# Appendix: Residual gap of the smoothed penalty method

## A.1 Premises and conventions

Two electronic states cross on a seam, and the lowest point of that seam is sought by unconstrained minimisation of a penalised mean energy. The gap that remains at the minimum is derived from four premises.

**Coordinates.** Nuclear displacements are measured along orthonormal directions. The coordinates $x$ and $y$ span the branching plane, in which the degeneracy is lifted, and $\mathbf z$ collects the remaining internal coordinates.

**Linear cone.** The two states are described by the real symmetric matrix

$$
H=\bar E\begin{pmatrix}1&0\\0&1\end{pmatrix}+\frac12\begin{pmatrix}gx&hy\\hy&-gx\end{pmatrix},\tag{A1}
$$

with constants $g>0$ and $h>0$.

**Mean energy.** The mean of the two energies is

$$
\bar E=E_0+s_xx+s_yy+W(\mathbf z).\tag{A2}
$$

The tilt $(s_x,s_y)$ is constant. The function $W$ is smooth, vanishes at $\mathbf z=0$ and is positive elsewhere.

**Objective.** With $D\ge0$ the difference between the upper and the lower energy, the function to be minimised is

$$
F=\bar E+\sigma P(D),\qquad P(D)=\frac{D^2}{D+\alpha}.\tag{A3}
$$

The weight $\sigma>0$ is a pure number, and the smoothing parameter $\alpha>0$ is an energy.

The traceless part of (A1) has the characteristic polynomial $w^2-(g^2x^2+h^2y^2)/4$ in the variable $w$. The energies are therefore

$$
E_\pm=\bar E\pm\frac D2,\qquad D=\sqrt{(gx)^2+(hy)^2}.\tag{A4}
$$

In this convention $g$ and $h$ are slopes of the full gap, and each state departs from the mean with half that slope. The seam $D=0$ is the set $x=y=0$. By (A2) its lowest point is the origin, with energy $E_0$.

## A.2 The seam multiplier

Introduce coordinates $u$ and $v$, which are energies, and reduced tilts $a$ and $b$, which are pure numbers:

$$
u=gx,\qquad v=hy,\qquad a=\frac{s_x}{g},\qquad b=\frac{s_y}{h}.
$$

Then $D=\sqrt{u^2+v^2}$ and $\bar E=E_0+au+bv+W$. Degeneracy imposes the two constraints $u=0$ and $v=0$. The Lagrangian $\bar E+\mu_1u+\mu_2v$ is stationary in $u$ and $v$ when $\mu_1=-a$ and $\mu_2=-b$. The seam multiplier is defined as the length of this vector of Lagrange multipliers:

$$
\lambda=\sqrt{\mu_1^2+\mu_2^2}=\sqrt{\left(\frac{s_x}{g}\right)^2+\left(\frac{s_y}{h}\right)^2}.\tag{A5}
$$

At fixed $D$ the point $(u,v)$ lies on a circle of radius $D$, and the Cauchy–Schwarz inequality gives $au+bv\ge-\lambda D$. For $\lambda>0$ equality holds at the single point

$$
(u,v)=-\frac{D}{\lambda}\,(a,b).\tag{A6}
$$

For $\lambda=0$ it holds on the whole circle. Since $W$ is smallest at $\mathbf z=0$, the lowest mean energy compatible with a gap $D$ is $E_0-\lambda D$. Thus $\lambda$ is the mean energy gained per unit of gap opened.

The penalty is constant on each circle. Minimising $F$ first at fixed $D$ and then over $D$ therefore reduces the problem to the minimisation of

$$
f(D)=E_0-\lambda D+\sigma P(D),\qquad D\ge0.\tag{A7}
$$

## A.3 Properties of the penalty

Writing $D^2=(D+\alpha)(D-\alpha)+\alpha^2$ gives

$$
P(D)=D-\alpha+\frac{\alpha^2}{D+\alpha},\tag{A8}
$$

and differentiation gives

$$
P'(D)=1-\frac{\alpha^2}{(D+\alpha)^2}=\frac{D(D+2\alpha)}{(D+\alpha)^2},\qquad P''(D)=\frac{2\alpha^2}{(D+\alpha)^3}.\tag{A9}
$$

Because $P''>0$, the slope $P'$ rises strictly from $0$ at $D=0$ and tends to $1$ from below as $D\to\infty$. Because $P''$ decreases, $P'$ is concave.

By the chain rule, with $\partial D/\partial u=u/D$ and $\partial D/\partial v=v/D$, the gradient in the branching plane is

$$
\left(\frac{\partial F}{\partial u},\frac{\partial F}{\partial v}\right)=(a,b)+\sigma\,\frac{D+2\alpha}{(D+\alpha)^2}\,(u,v).\tag{A10}
$$

The factor multiplying $(u,v)$ tends to $2\sigma/\alpha$ as $D\to0$. The gradient is therefore continuous at the apex of the cone, where it equals $(a,b)$. The penalty exerts no force on the seam, so a point of the seam cannot be stationary when $\lambda>0$.

## A.4 The minimum

From (A7) and (A9),

$$
f'(D)=\sigma-\lambda-\frac{\sigma\alpha^2}{(D+\alpha)^2}.\tag{A11}
$$

This derivative rises strictly from $-\lambda$ at $D=0$ towards $\sigma-\lambda$. Three cases follow.

**Zero tilt, $\lambda=0$.** Here $f'>0$ for $D>0$, so the minimum lies at $D=0$ for every $\sigma$ and $\alpha$.

**Insufficient weight, $\sigma\le\lambda$.** Here $f'<0$ at every finite $D$, and no minimum exists. By (A8), $f$ tends to $E_0-\sigma\alpha$ for $\sigma=\lambda$ and to $-\infty$ for $\sigma<\lambda$.

**Sufficient weight, $\sigma>\lambda>0$.** Here $f'$ changes sign once, from negative to positive, and its zero $D_*$ is the global minimum. The condition $\sigma P'(D_*)=\lambda$ reads

$$
\frac{\alpha^2}{(D_*+\alpha)^2}=1-\frac{\lambda}{\sigma}.
$$

Since $D_*+\alpha$ is positive, the positive square root applies, and the residual gap is

$$
\boxed{\,D_*=\alpha\left[\left(1-\frac{\lambda}{\sigma}\right)^{-1/2}-1\right],\qquad \sigma>\lambda.\,}\tag{A12}
$$

This expression includes the first case, since it vanishes at $\lambda=0$. It holds under premises (A1)–(A3). For $\lambda>0$, (A6) places the minimum at

$$
x_*=-\frac{s_xD_*}{g^2\lambda},\qquad y_*=-\frac{s_yD_*}{h^2\lambda},\qquad \mathbf z_*=0.\tag{A13}
$$

## A.5 Large weight and prescribed gap

Put $\varepsilon=\lambda/\sigma$, with $0<\varepsilon<1$. The binomial series converges in this range and gives

$$
\frac{D_*}{\alpha}=\sum_{n=1}^\infty c_n\varepsilon^n=\frac{\varepsilon}{2}+\frac{3\varepsilon^2}{8}+\frac{5\varepsilon^3}{16}+\dots,\qquad c_n=\frac1{4^n}\binom{2n}{n}.
$$

The coefficients are positive, and they decrease because $c_{n+1}/c_n=(2n+1)/(2n+2)$. Keeping the first term gives a lower bound. Replacing every coefficient by $c_1=1/2$ and summing the geometric series gives an upper bound:

$$
\frac{\alpha\lambda}{2\sigma}<D_*<\frac{\alpha\lambda}{2(\sigma-\lambda)}.\tag{A14}
$$

The ratio of the two bounds is $1-\varepsilon$. The estimate $D_*\approx\alpha\lambda/(2\sigma)$ therefore falls short of $D_*$ by a fraction smaller than $\lambda/\sigma$.

Since $P'$ increases, the requirement $D_*\le\delta$ for a prescribed gap $\delta>0$ is equivalent to $\sigma P'(\delta)\ge\lambda$. By (A9) this is

$$
\sigma\ge\lambda\,\frac{(\delta+\alpha)^2}{\delta(\delta+2\alpha)}.\tag{A15}
$$

## A.6 Energy and curvature at the minimum

Let $\sigma>\lambda>0$ and $q=\sqrt{1-\lambda/\sigma}$, so that $D_*+\alpha=\alpha/q$ and $\sigma-\lambda=\sigma q^2$. Inserting (A8) into (A7) gives

$$
F_*-E_0=\sigma q^2\alpha\left(\frac1q-1\right)-\sigma\alpha+\sigma\alpha q=-\sigma\alpha(1-q)^2.
$$

The mean energy at the same point is $\bar E_*=E_0-\lambda D_*$, and the penalty there is positive. Hence $\bar E_*<F_*<E_0$: both quantities underestimate the energy of the crossing. Eliminating $\lambda$ with the stationarity condition recovers that energy from values at the minimum:

$$
E_0=\bar E_*+\sigma P'(D_*)\,D_*.\tag{A16}
$$

To find the curvatures, let $\mathbf n=(u,v)/D$ be the radial unit vector and $\mathbf 1$ the unit matrix. Differentiating (A10) gives the Hessian in $(u,v)$ as

$$
\sigma P''\,\mathbf n\mathbf n^{\mathsf T}+\frac{\sigma P'}{D}\left(\mathbf 1-\mathbf n\mathbf n^{\mathsf T}\right).
$$

Its radial and transverse eigenvalues at the minimum are

$$
K_\parallel=\frac{2\sigma q^3}{\alpha},\qquad K_\perp=\frac{\lambda}{D_*}.\tag{A17}
$$

Every pair $(\sigma,\alpha)$ that leaves a given gap thus produces the same transverse curvature, and halving the gap doubles that curvature. As $\lambda\to0$, (A14) shows that both eigenvalues tend to $2\sigma/\alpha$.

## A.7 A restoring force in the branching plane

Now extend premise (A2) by adding $\kappa D^2/2$ to the mean energy, with a constant $\kappa>0$. For $g=h$ this is the harmonic term $k(x^2+y^2)/2$ with force constant $k=\kappa g^2$. The added term is constant on each circle of fixed $D$, so the reduction of Section A.2 still applies. The gap $D_\kappa$ at the minimum satisfies

$$
\sigma P'(D_\kappa)+\kappa D_\kappa=\lambda.\tag{A18}
$$

The left side rises strictly from zero without bound. There is thus one root for every $\sigma>0$, and it is zero when $\lambda=0$.

For $\sigma>\lambda>0$, (A18) gives $\sigma P'(D_\kappa)<\lambda$ and hence $D_\kappa<D_*$. The concave function $P'$ lies below its tangent at $D_*$, so

$$
\lambda-\kappa D_\kappa=\sigma P'(D_\kappa)\le\lambda-K_\parallel\,(D_*-D_\kappa).
$$

Solving this inequality for $D_\kappa$ and using (A17) yields

$$
\frac{D_*}{1+\kappa\alpha/(2\sigma q^3)}\le D_\kappa<D_*.\tag{A19}
$$

Equation (A12) is therefore an upper bound, which exceeds $D_\kappa$ by a fraction of at most $\kappa\alpha/(2\sigma q^3)$.

For $\sigma<\lambda$, the inequality $P'<1$ in (A18) gives $D_\kappa>(\lambda-\sigma)/\kappa$, whatever the value of $\alpha$. The threshold thus keeps a meaning in the presence of the restoring force. The limit $\alpha\to0$ closes the gap for $\sigma>\lambda$, by (A12) and (A19), and leaves it open for $\sigma<\lambda$.

## A.8 Stopping at a finite gradient

Suppose that the search stops where the gradient of $F$ with respect to $(x,y)$ is $(r_x,r_y)$. In the coordinates $(u,v)$ this gradient is $(r_x/g,\,r_y/h)$. Add the restoring term $\kappa(u,v)$ to the right side of (A10), move $(a,b)$ to the left, and take the length of both sides:

$$
\sigma P'(D)+\kappa D=\lambda_r,\qquad \lambda_r=\sqrt{\left(\frac{s_x-r_x}{g}\right)^2+\left(\frac{s_y-r_y}{h}\right)^2}.\tag{A20}
$$

This is (A18) with $\lambda_r$ in place of $\lambda$, so a residual gradient acts on the gap as a change of tilt. For $\kappa=0$ the gap at the stopping point is (A12) evaluated at $\lambda_r$.

Let the stopping rule be $\sqrt{r_x^2+r_y^2}\le\tau$. The triangle inequality gives

$$
\lambda_r\le\lambda_\tau\equiv\lambda+\frac{\tau}{\min(g,h)}.\tag{A21}
$$

The left side of (A20) increases with $D$. The root of (A18) at $\lambda_\tau$ therefore bounds the gap at every accepted point.

## A.9 Illustration: a Li₃ cone with zero tilt

Take a model of Li₃ in which two states are assumed to be degenerate at the equilateral geometry and to obey (A1) and (A2), with the restoring term of Section A.7. The coordinate $z$ changes the size of the triangle, and $(x,y)$ are the two components of its change of shape. A cyclic permutation of the three identical nuclei leaves both energies unchanged and acts on $(x,y)$ as a rotation $R$ through $2\pi/3$.

Invariance of $\bar E$ requires the tilt vector to be unchanged by $R$. Since $\det(R-\mathbf 1)=3\ne0$, the tilt vanishes. Invariance of $D^2$ requires the matrix $\mathrm{diag}(g^2,h^2)$ to be unchanged as well. The rotation gives it the off-diagonal element $\sqrt3\,(g^2-h^2)/4$, so $g=h$.

It follows that $\lambda=0$ and $D_*=D_\kappa=0$. **At zero tilt the minimum of $F$ lies on the seam for every positive $\sigma$ and $\alpha$.** Any gap left in this model comes from the stopping rule. By (A20) and (A21), its largest value is reached when the residual gradient has length $\tau$, and it is the gap of a cone with multiplier $\lambda_\tau=\tau/g$.

Assume the model parameters $g$ = 0.8 eV/Å and $k$ = 1.5 eV/Å², so that $\kappa$ = 2.34 eV⁻¹. The numbers that follow belong to this model. Choose $\alpha$ = 0.1 eV and $\tau$ = 0.02 eV/Å, which gives $\lambda_\tau$ = 0.0250. The table lists the largest accepted gap, in meV, for three weights, with $\lambda_\tau$ in place of $\lambda$ in each formula.

| $\sigma$ | $\lambda_\tau/\sigma$ | Leading term $\alpha\lambda_\tau/(2\sigma)$ | Linear cone (A12) | With restoring force (A18) | Lower bound (A19) |
|---|---|---|---|---|---|
| 0.1 | 0.250 | 12.50 | 15.47 | 5.984 | 5.517 |
| 1 | 0.0250 | 1.250 | 1.274 | 1.136 | 1.136 |
| 10 | 0.00250 | 0.1250 | 0.1252 | 0.1238 | 0.1238 |

In each row the leading term lies below the linear-cone value, as (A14) requires, and the gap with the restoring force lies between the bounds (A19).

The plot below follows the four gaps of the table as functions of the weight $\sigma$, with $\alpha$ = 0.1 eV, $\lambda_\tau$ = 0.0250 and $\kappa$ = 2.34 eV⁻¹ held fixed. At large weight the curves merge and fall as $1/\sigma$. As $\sigma$ decreases towards $\lambda_\tau$, the linear-cone gap grows without bound and the bounds (A19) move apart, while the restoring force keeps the gap below $\lambda_\tau/\kappa$ = 10.7 meV.

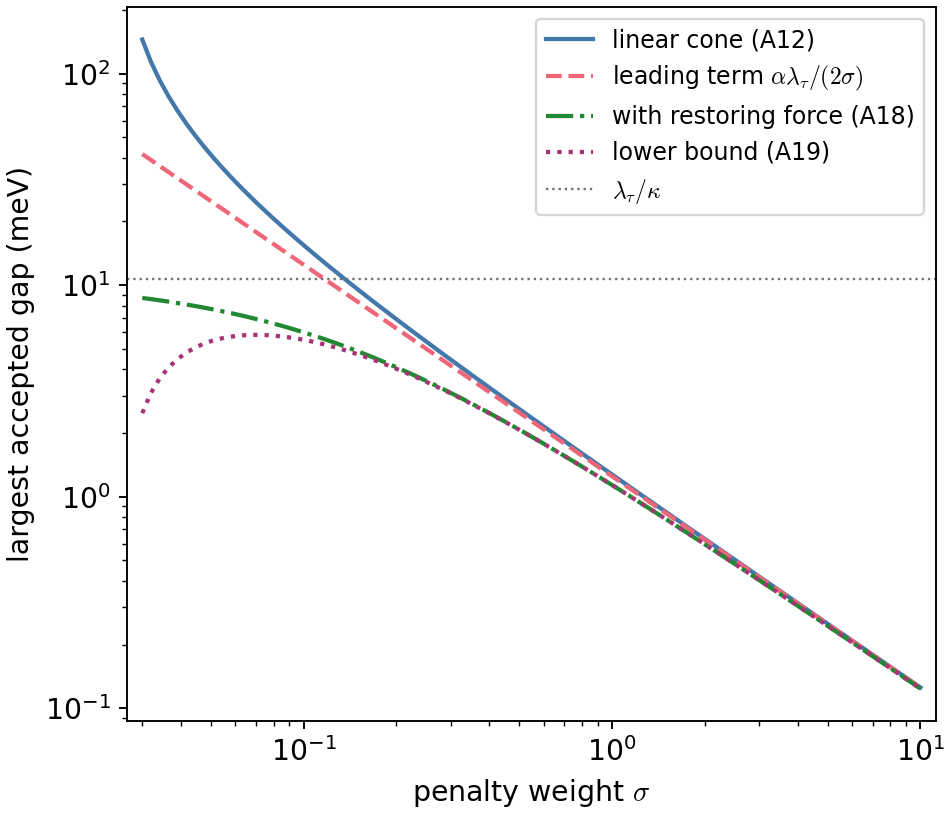

To guarantee a gap of at most $\delta$ = 1 meV at every accepted point, (A15) requires a weight of at least 1.27 for the linear cone. With the restoring force, (A18) lowers the requirement to $\sigma\ge(\lambda_\tau-\kappa\delta)/P'(\delta)$ = 1.15. At that weight the minimum of $F$ lies at the equilateral geometry with zero gap, and the curvature of $F$ along both $x$ and $y$ there is $k+2\sigma g^2/\alpha$ = 16.2 eV/Å².